# How the bulk field of an electronegative discharge scales

## 1. Model and conventions

In a capacitively coupled discharge with many negative ions, few electrons carry the current. The bulk field then has a drift part and an ambipolar part, the latter set by the gradient of the electron density.

The axis $x$ points from one electrode to the other. Electrons have charge $-e$, density $n_e$ and uniform temperature $T_e$ in energy units. Their momentum-transfer collision frequency is $\nu$. Singly charged ions make the bulk quasineutral, so with $\alpha=n_-/n_e$

$$n_+=n_e+n_-,\qquad n_e=\frac{n_+}{1+\alpha}.$$

Densities are static, and $n_+$ is uniform. Until Section 5 the bulk current is the electron current $J_e$, which is then independent of $x$. Define $w=J_e/(en_e)$; the electron velocity is $-w$. The momentum balance becomes

$$eE=m\nu w+m\frac{\partial w}{\partial t}-\left(T_e-mw^2\right)\frac{1}{n_e}\frac{dn_e}{dx}.$$

The $mw^2$ comes from the convective term, because constant $J_e$ gives $dw/dx=-(w/n_e)\,dn_e/dx$. Dropping both inertial terms leaves

$$E=\frac{m\nu J_e}{e^2n_e}-\frac{T_e}{e\,n_e}\frac{dn_e}{dx}.$$

**The numerical case.** The setting is CF$_4$ at 80 Pa, driven at 13.56 MHz, with $\alpha=$ 30. The following are assumed parameters of a model discharge:

| Assumed quantity | Value |
|---|---|
| gas temperature $T_g$ | 350 K |
| momentum-transfer rate coefficient $k$ | 10⁻¹³ m³/s |
| positive-ion density $n_+$ | 10¹⁶ m⁻³ |
| electron temperature $T_e$ | 3 eV |
| electron current amplitude $J_0$ | 20 A/m² |
| bulk length $d$ | 10 mm |
| summed width $s$ of both sheaths | 5 mm |
| gradient length $L$ of $n_e$ | 3 mm |

With $\nu=kp/(k_BT_g)$, the model has $\nu=$ 1.66 × 10⁹ s⁻¹ and $n_e=$ 3.23 × 10¹⁴ m⁻³.

## 2. Dimensional analysis

The quantities $E,m,e,\nu,J_e,n_e,T_e,L,\omega$ contain four dimensions: mass, length, time and charge. Nine quantities therefore make five independent groups:

$$\frac{eE}{m\nu w},\quad G=\frac{T_e}{m\nu wL},\quad K=\frac{w}{\nu L},\quad \delta=\frac{\omega}{\nu},\quad n_eL^3.$$

The last is absent from the momentum balance, where density enters through $w$ and the logarithmic gradient. At a current crest $\partial w/\partial t=0$. Where $n_e$ rises along $x$ with length $L$,

$$\frac{eE}{m\nu w}=1-G+K.$$

**Pause and predict.** At fixed $n_+$, $J_0$ and $L$, does a larger $\alpha$ favour drift or the ambipolar part?

It favours drift: $w\propto1+\alpha$, so $G\propto(1+\alpha)^{-1}$. Here the drift field is 3640 V/m at the crest and the ambipolar field $T_e/(eL)$ is 1000 V/m. Thus $G=$ 0.275, while $K=$ 0.0779.

## 3. Small and large current

The three parts of $eE$ scale as $w^0$, $w^1$ and $w^2$. At the crest,

- for small current, $eE=-(T_e/L)\left(1-1/G+\dots\right)$, where $1/G\propto J_0$;
- for large current, $eE=(mw^2/L)\left(1+1/K+\dots\right)$, where $1/K\propto1/J_0$.

Drift equals the ambipolar part at $J_G=en_eT_e/(m\nu L)=$ 5.49 A/m². It equals the convective part at $J_K=en_e\nu L=$ 257 A/m². The assumed current lies between them, so drift is the largest part.

## 4. Voltage and power at fixed electron current

**Pause and predict.** Suppose $\alpha$ varies through the bulk, but $n_e$ is equal at its two ends. What does the ambipolar field add to the bulk voltage?

Nothing. It integrates to $-(T_e/e)\ln n_e$ between equal end values. The convective part integrates to a difference of $mw^2/(2e)$, which also vanishes. Without $\partial w/\partial t$,

$$V_b=R_pJ_e,\qquad R_p=\frac{m\nu d\,(1+\langle\alpha\rangle)}{e^2n_+},$$

where $\langle\alpha\rangle$ is the spatial mean. From here on, $\alpha$ stands for this mean.

For $J_e=J_0\cos\omega t$, the mean power per area is $S=\tfrac12R_pJ_0^2$. The static ambipolar part averages to zero against $J_e$, as do the parts proportional to $\partial J_e/\partial t$ and $J_e^2$.

At fixed $n_+$, $\nu$, $d$ and $J_0$, voltage and power scale as

$$1+\alpha\quad(\alpha\ll1),\qquad \alpha\left(1+\frac1\alpha\right)\quad(\alpha\gg1).$$

The crossover is $\alpha=1$. The model gives a voltage amplitude of 36.4 V and a power of 364 W/m². With $\alpha=0$ and the same $n_+$ and $J_0$, the voltage would be 1.17 V.

## 5. The phase: three numbers suffice

Now take a uniform bulk and let it carry displacement current too. The sheaths are a linear capacitance per area $C_s=\varepsilon_0/s$. Amplitudes vary as $e^{i\omega t}$, and $Z$ is voltage divided by total current density. The current leads the voltage by $90^\circ-\psi$, with $\tan\psi=\operatorname{Re}Z/(-\operatorname{Im}Z)$.

Define

$$\theta=\omega C_sR_p,\qquad r=\frac sd,\qquad q=r(1+r).$$

The ratio of displacement to electron current in the bulk, with electron inertia dropped, is $\chi=\omega\varepsilon_0m\nu/(e^2n_e)=r\theta$. Keeping $\partial w/\partial t$ replaces $R_p$ by $R_p(1+i\delta)$ in the electron branch:

$$\omega C_sZ=\frac{\theta(1+i\delta)}{1+ir\theta(1+i\delta)}-i.$$

Separating real and imaginary parts yields

$$\boxed{\tan\psi=\frac{\theta}{1-(1+2r)\delta\theta+q(1+\delta^2)\theta^2}}$$

For $\delta\to0$ and $q\theta^2\to0$ this becomes $\psi=\arctan(\omega C_sR_p)$.

**Pause and predict.** As $\alpha\to\infty$, $\theta$ grows without bound. Does $\psi$ approach $90^\circ$?

At finite $r$ it returns to zero. With electrons removed, the bulk is a capacitor in series with the sheaths. For $\delta=0$,

$$\psi=\theta-\left(\tfrac13+q\right)\theta^3+\dots\quad(\theta\ll1),$$

$$\tan\psi=\frac1{q\theta}\left(1-\frac1{q\theta^2}+\dots\right)\quad(q\theta^2\gg1).$$

The largest shift occurs at $\theta=1/\sqrt q$, where $\tan\psi=1/(2\sqrt q)$. To first order, inertia adds

$$\Delta\psi=\frac{(1+2r)\,\delta\,\theta^2}{(1+q\theta^2)^2+\theta^2}.$$

The model has $\theta=$ 0.275, $\delta=$ 0.0515 and $r=$ 0.500. The successive results are:

| Terms kept | $\psi$ in degrees |
|---|---|
| resistance and sheaths, $\arctan\theta$ | 15.4 |
| plus bulk displacement current | 14.6 |
| plus electron inertia | 15.0 |

The two corrections have opposite signs. The current therefore leads by 75.0 degrees.

Once the bulk displacement current is included, the phase shift passes through a maximum instead of rising steadily with $\alpha$. The figure shows $\psi$ against $\alpha$ for the three rows of the table, at 80 Pa and 13.56 MHz, with $n_+=$ 10¹⁶ m⁻³, $d=$ 10 mm, $s=$ 5 mm and the other parameters of $\nu$ also held fixed. The vertical line marks the maximum for $\delta=0$, at $\alpha=$ 129; ion current is left out.

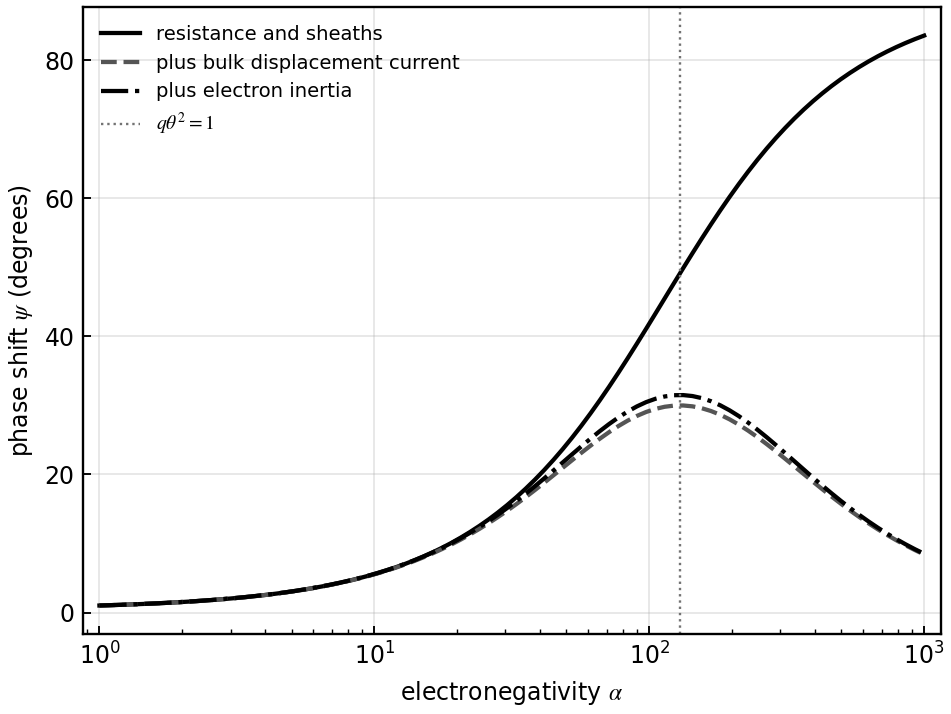

Could inertia make the discharge resonate, with $\operatorname{Im}Z=0$, at some other $\alpha$? The denominator of the boxed formula has real zeros in $\theta$ only if $\delta^2\ge4q$. Here $\delta^2<4q$, so the model stays capacitive at every $\alpha$.

## 6. What is held fixed decides the power

Take $\delta=0$. For a fixed amplitude $J_T$ of the total current, or a fixed amplitude $V_0$ of the total voltage,

$$S_J=\frac{J_T^2}{2\omega C_s}\frac{\theta}{1+r^2\theta^2},\qquad
S_V=\frac{\omega C_sV_0^2}{2}\frac{\theta}{1+(1+r)^2\theta^2}.$$

Both start in proportion to $\theta$, hence to $1+\alpha$. Their leading relative corrections are $-r^2\theta^2$ and $-(1+r)^2\theta^2$. For large $\theta$ both fall as $1/\theta$, with relative corrections $-1/(r\theta)^2$ and $-1/[(1+r)\theta]^2$. The maxima lie at $\theta=1/r$ and $\theta=1/(1+r)$.

**Pause and predict.** Which maximum comes first as $\alpha$ rises?

The voltage-driven one, since $1+r>r$. Holding the other parameters fixed gives this map:

| Crossover | Condition | $\alpha$ |
|---|---|---|
| ambipolar part to drift | $G=1$ | 7.51 |
| greatest power at fixed voltage | $(1+r)\theta=1$ | 74.2 |
| greatest phase shift, $\delta=0$ | $q\theta^2=1$ | 129 |
| greatest power at fixed total current | $r\theta=1$ | 225 |
| drift to convective part | $K=1$ | 397 |

Ion current has been left out. If each ion has at least mass $M$ and responds linearly to the field with friction, its conductivity is at most $e^2n/(M\omega)$ in magnitude. Summing both signs bounds the ratio of ion to electron conductivity, with electron inertia dropped, by

$$\rho=(1+2\alpha)\frac{m\nu}{M\omega}.$$

With an assumed least mass of 19 amu, $\rho=$ 0.0342 at the setting and 0.253 at the fixed-current power maximum.

## 7. Pressure, frequency and geometry

**Pressure.** Fix everything except $\nu\propto p$. The amplitude of $V_b$ at fixed electron current is proportional to $\sqrt{\nu^2+\omega^2}$:

$$\nu\left(1+\frac{\delta^2}{2}\right)\ (\delta\ll1),\qquad
\omega\left(1+\frac1{2\delta^2}\right)\ (\delta\gg1).$$

The crossover $\nu=\omega$ lies at $p=\omega k_BT_g/k=$ 4.12 Pa.

For the phase, $\beta=\delta\theta$ is independent of pressure. Put $B=(1-r\beta)[1-(1+r)\beta]$, and require $(1+r)\beta<1$. Then

$$\tan\psi=\frac{\theta}{B+q\theta^2}.$$

The low-pressure form is $(\theta/B)(1-q\theta^2/B)$, and the high-pressure form is $(q\theta)^{-1}[1-B/(q\theta^2)]$. They cross at $\theta=\sqrt{B/q}$, which is 331 Pa in the model.

**Frequency.** Now $\theta$ and $\delta$ both scale as $\omega$, and $\beta$ scales as $\omega^2$.

**Pause and predict.** What power of $\omega$ governs the shift at each end?

At low frequency $\tan\psi=\theta[1+(1+2r)\beta-q\theta^2]$, linear in $\omega$ at leading order. At high frequency

$$\tan\psi=\frac{\theta}{q\beta^2}\left[1-\frac1{\delta^2}+\frac{1+2r}{q\beta}\right],$$

which falls as $\omega^{-3}$ at leading order. Let $A=q\theta^2-(1+2r)\beta$ at the driving frequency, with $A>0$. Setting the derivative to zero places the maximum at a frequency higher by the factor

$$\left[\frac{-A+\sqrt{A^2+12q\beta^2}}{6q\beta^2}\right]^{1/2},$$

or at 68.1 MHz.

**Geometry.** With $\delta=0$ and $\chi$ fixed,

$$\tan\psi=\frac{\chi}{r(1+\chi^2)+\chi^2}.$$

For thin sheaths this is $\chi^{-1}[1-r(1+\chi^2)/\chi^2]$. For a short bulk it is $\chi/[r(1+\chi^2)]$ times $1-\chi^2/[r(1+\chi^2)]$. The crossover is $r=\chi^2/(1+\chi^2)=$ 0.0185. The model's $r$ is larger, so its sheaths supply most of the reactance.